Dear colleague,

How does the density of dangling bonds at an oxidized silicon surface respond when one condition is changed, if that density is set by the number of bonds cut in making the surface? I take as given the cubic lattice constant a = 0.5431 nm and your reading on Si(111) of D₀ = 5 × 10¹² Pb centres per cm². A Pb centre means here an interface silicon atom with one dangling bond.

Let N be the smallest number of Si–Si bonds per unit area that must be cut to divide a perfect crystal along a given mean orientation, the cut being allowed atomic steps. Each cut bond leaves one dangling bond on the half we keep. If oxidation leaves a fraction f of these unsatisfied, their density is

D = fN.

By pure bond counting I mean the hypothesis that f is one constant, the same for every face and condition. To extend it to oxide charge, I suppose that the charge per area is the same multiple of D on every face. As a test case I take a set of oxide charges ranked (111) > (110) > (100), and ask whether the hypothesis can produce that ranking.

The count

The diamond lattice consists of two face-centred cubic sublattices, A and B, each with ρ = 4/a³ atoms per unit volume. From each A atom four bonds lead to B atoms:

b₁ = (a/4)(1, 1, 1), b₂ = (a/4)(1, −1, −1),
b₃ = (a/4)(−1, 1, −1), b₄ = (a/4)(−1, −1, 1).

Let n be the unit normal of the surface. By cubic symmetry we may label the axes so that its components obey n₁ ≥ n₂ ≥ n₃ ≥ 0. If each A site is joined to the site displaced from it by a lattice vector t, a plane is crossed by ρ|n·t| of these links per unit area, because the links that cross it start in a slab of thickness |n·t|.

The bonds b₁ and b₄ form zigzag chains with period b₁ − b₄ = (a/2)(1, 1, 0). The bonds b₂ and b₃ form chains with period b₂ − b₃ = (a/2)(1, −1, 0). No two chains share a bond, and each chain that passes from one half of the crystal to the other must be cut at least once. Hence

N ≥ (2/a²)[(n₁ + n₂) + (n₁ − n₂)] = 4n₁/a².

To reach this bound, pair each A atom with its neighbour along b₂, and assign the pair to the side of the plane on which its A atom lies. No b₂ bond is then cut. Any other bond bⱼ joins two pairs whose A atoms differ by the lattice vector bⱼ − b₂, so the cut bonds number

(2/a²)[(n₂ + n₃) + (n₁ − n₂) + (n₁ − n₃)] = 4n₁/a²

per unit area. The bound is attained, and

N = 4n₁/a², (1)

where n₁ is the largest component of the unit normal in absolute value. For the three principal faces,

N₁₁₁ = 4/(√3 a²), N₁₁₀ = 4/(√2 a²), N₁₀₀ = 4/a².

On your face N₁₁₁ = 7.83 × 10¹⁴ cm⁻², which is 157 times your reading. The count with f = 1 therefore fails to give the size of D. Your reading fixes instead

f₀ = D₀/N₁₁₁ = 0.639%,

and I hold f at this value through the first five changes.

First change: the face

The squares of the three components of n add to 1, so the largest component lies between 1/√3 and 1. It is smallest when the three are equal, on (111), and largest when one carries the whole length, on (100). Leaving (111) for either of the other faces must therefore raise D, and (100) must raise it most.

By equation (1) the factors are √(3/2) for (110) and √3 for (100):

(111): N = 7.83 × 10¹⁴ cm⁻², D = 5.00 × 10¹² cm⁻²
(110): N = 9.59 × 10¹⁴ cm⁻², D = 6.12 × 10¹² cm⁻²
(100): N = 1.36 × 10¹⁵ cm⁻², D = 8.66 × 10¹² cm⁻²

The increases are 22.5% and 73.2%. The predicted order is (100) > (110) > (111), the reverse of the test ranking. Both a and f cancel from the ratios, so no other choice of either constant repairs the order.

Second change: the position of the plane

Now make the cut with a flat plane and slide it along its normal, avoiding the atoms themselves. Since N is a minimum, sliding cannot bring the count below it. The count can rise if the gaps between successive atomic layers are inequivalent, and we should expect this on (111), where one bond lies along the normal and three are inclined to it.

On (111) the A layers are spaced by d = a/√3, and each holds ρd = 4/(√3 a²) atoms per unit area. The bond b₁ projects on the normal as 3d/4, and the other three as −d/4. A plane in the wide gap cuts one bond per atom of the layer and attains N₁₁₁. A plane in the narrow gap cuts three, giving 12/(√3 a²) = 2.35 × 10¹⁵ cm⁻². At fixed f this move triples D, to 1.50 × 10¹³ cm⁻².

On (110) the layers are spaced by a/(2√2), and each holds √2/a² atoms of each sublattice per unit area. Each atom has two bonds within its layer, one to the layer above and one to the layer below, so every gap gives 4/(√2 a²). On (100) the A and B layers alternate at a spacing a/4 with 2/a² atoms per unit area, and each atom sends two bonds upward, so every gap gives 4/a². On these two faces the response is zero. With the narrow gap on (111) the order becomes (111) > (100) > (110), which still differs from the test ranking.

If we count the atoms that have lost bonds instead of the bonds, the (111) and (110) values stay at N₁₁₁ and N₁₁₀, while the (100) value is halved to 2/a². It then lies 13.4% below the (111) value, and the order is (110) > (111) > (100). This recount also misses the test ranking.

Third change: a miscut

Tilt the normal by an angle θ. Since (111) is the minimum of N, a small tilt in any direction raises the count. The rise is of first order in θ: the three components start equal, their first-order changes add to zero, and equation (1) selects the one that grows most. On (100) the sign is opposite and the effect is of second order, because the single large component falls as cos θ.

For the calculation write n = cos θ (1, 1, 1)/√3 + sin θ u, with u a unit vector in the (111) plane. For u = (2, −1, −1)/√6 the largest component is cos θ/√3 + 2 sin θ/√6. Until the normal reaches [100], therefore,

N/N₁₁₁ = cos θ + √2 sin θ.

For the opposite tilt, u = (−2, 1, 1)/√6, the largest component is cos θ/√3 + sin θ/√6. Until the normal reaches [011],

N/N₁₁₁ = cos θ + (sin θ)/√2.

For a tilt away from (100) in any direction, with θ ≤ π/4, we have N/N₁₀₀ = cos θ.

At θ = 4° the density on (111) rises by 9.62% for the first direction and by 4.69% for the second. The same miscut on (100) lowers it by 0.244%. Two (111) wafers miscut in these opposite directions thus test the hypothesis without knowledge of f: both densities must rise, with initial slopes in the ratio 2 to 1.

The plot below follows D/D₀ at fixed f = f₀ along both tilts from (111), with θ counted positive toward [100] and negative toward [011]. Your face lies at the bottom of a cusp, twice as steep on the [100] side as on the other. The density levels off at √(3/2) times your reading on (011), equivalent to (110) and 35.3° away, and at √3 times your reading on (100), 54.7° away in the opposite direction.

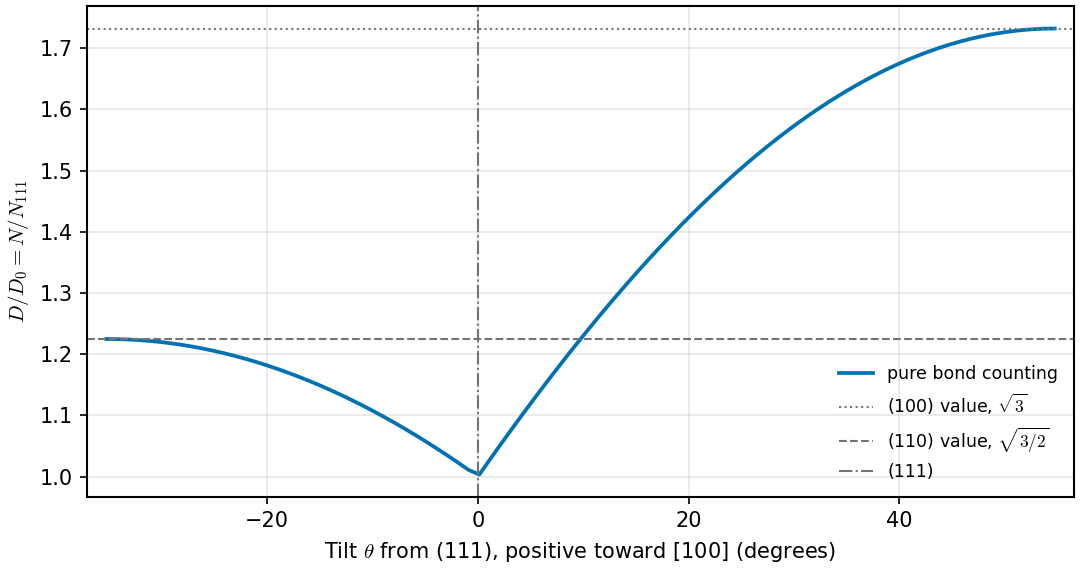

Fourth change: warming the crystal

Thermal expansion keeps the number of cut bonds and enlarges the area over which they are spread, so D must fall. A cubic crystal expands equally in all directions, so the relative fall is the same on each face.

With a linear expansion coefficient α, a temperature rise ΔT multiplies a by 1 + αΔT. To first order equation (1) gives

δN/N = −2αΔT.

The compiled value for silicon at 293 K is α = 2.6 ppm/K (Kaye and Laby Online, NPL), and I take it as constant over the interval. For ΔT = 100 K the density falls by 0.0520%, or by 2.60 × 10⁹ cm⁻² on your sample. The ratios between faces are unchanged.

Fifth change: stress in the surface plane

Apply an equal biaxial stress σ in the plane of the surface, positive for tension, with no stress along the normal, and use linear elasticity. If a surface area S changes by δS, the elastic energy per volume is (σ/2)(δS/S). This energy is positive in a stable crystal, so δS has the sign of σ. Tension therefore lowers D, and compression raises it.

In the cubic axes the stress tensor is σ(δᵢⱼ − nᵢnⱼ), where δᵢⱼ is the unit tensor. Hooke's law, with elastic constants C₁₁, C₁₂ and C₄₄, acts separately on three parts of it. The hydrostatic part, 2σ/3 on each diagonal element, gives its strain on division by C₁₁ + 2C₁₂. The remaining diagonal part, σ(1/3 − nᵢ²), is divided by C₁₁ − C₁₂. The off-diagonal part, −σnᵢnⱼ, is divided by 2C₄₄. The area strain is the contraction of the total strain with δᵢⱼ − nᵢnⱼ, which gives

δN/N = −δS/S = −σ[4/(3(C₁₁ + 2C₁₂)) + (2/3 − 2J)/(C₁₁ − C₁₂) + J/C₄₄].

Here J = n₁²n₂² + n₂²n₃² + n₃²n₁², equal to 1/3 on (111), 1/4 on (110) and 0 on (100).

The compiled values for silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018). A tension σ = 500 MPa lowers the density by 0.437% on (111), 0.466% on (110) and 0.555% on (100). The ratio N₁₀₀/N₁₁₁ falls by 0.12%, and the order of the faces survives. Each response calculated for miscut, warming and stress is less than half the relative step from (111) to (110).

Sixth change: letting the fraction respond

Since D = fN, the test ranking holds if and only if

f₁₁₀/f₁₁₁ < √(2/3) = 0.816 and f₁₀₀/f₁₁₀ < 1/√2 = 0.707.

Together these require f₁₀₀/f₁₁₁ < 1/√3 = 0.577. The fraction must depend on the face, and must vary against the count by more than the count varies.

To express this requirement as an energy, take a model in which each cut bond is an independent site with two states, satisfied or dangling. The dangling state has a free energy higher by G, taken as independent of temperature. The sites equilibrate at a temperature T and are then frozen, and N is held at its value for the given a. With k the Boltzmann constant,

f = 1/(1 + exp(G/kT)). (2)

For an assumed T = 1200 K, your reading corresponds to G₁₁₁ = kT ln(1/f₀ − 1) = 0.522 eV. This energy and the numbers that follow belong to the model.

Because G₁₁₁ is positive, a higher equilibration temperature populates the dangling state more, so D must rise. Equation (2) at T + ΔT, with ΔT = 100 K as before, gives D = 7.35 × 10¹² cm⁻², an increase of 47.0%. This response is opposite in sign to that of thermal expansion over an equal interval, and more than a hundred times as large.

A larger G makes the dangling state less probable, so it can offset a larger count. A face with r times the bonds of (111) has the same D when its fraction is f₀/r. By equation (2) its free energy must then exceed G₁₁₁ by

ΔG = kT ln[(r − f₀)/(1 − f₀)].

This is 21.1 meV for (110) and 57.1 meV for (100), both less than kT = 103 meV. With assumed excesses of 50 meV on (110) and 150 meV on (100), the densities become 3.79 × 10¹² cm⁻² and 2.04 × 10¹² cm⁻², against your 5 × 10¹² cm⁻² on (111). They fall in the test ranking, although the cut-bond densities have not changed.

Pure bond counting thus needs your reading to fix the size of D, and once that is fixed it predicts (100) > (110) > (111). Charges that rank the other way refute it, under the premise that charge is proportional to D. What such readings determine is the dependence of the unsatisfied fraction on the face, through f/f₀ = (D/D₀)/(√3 n₁).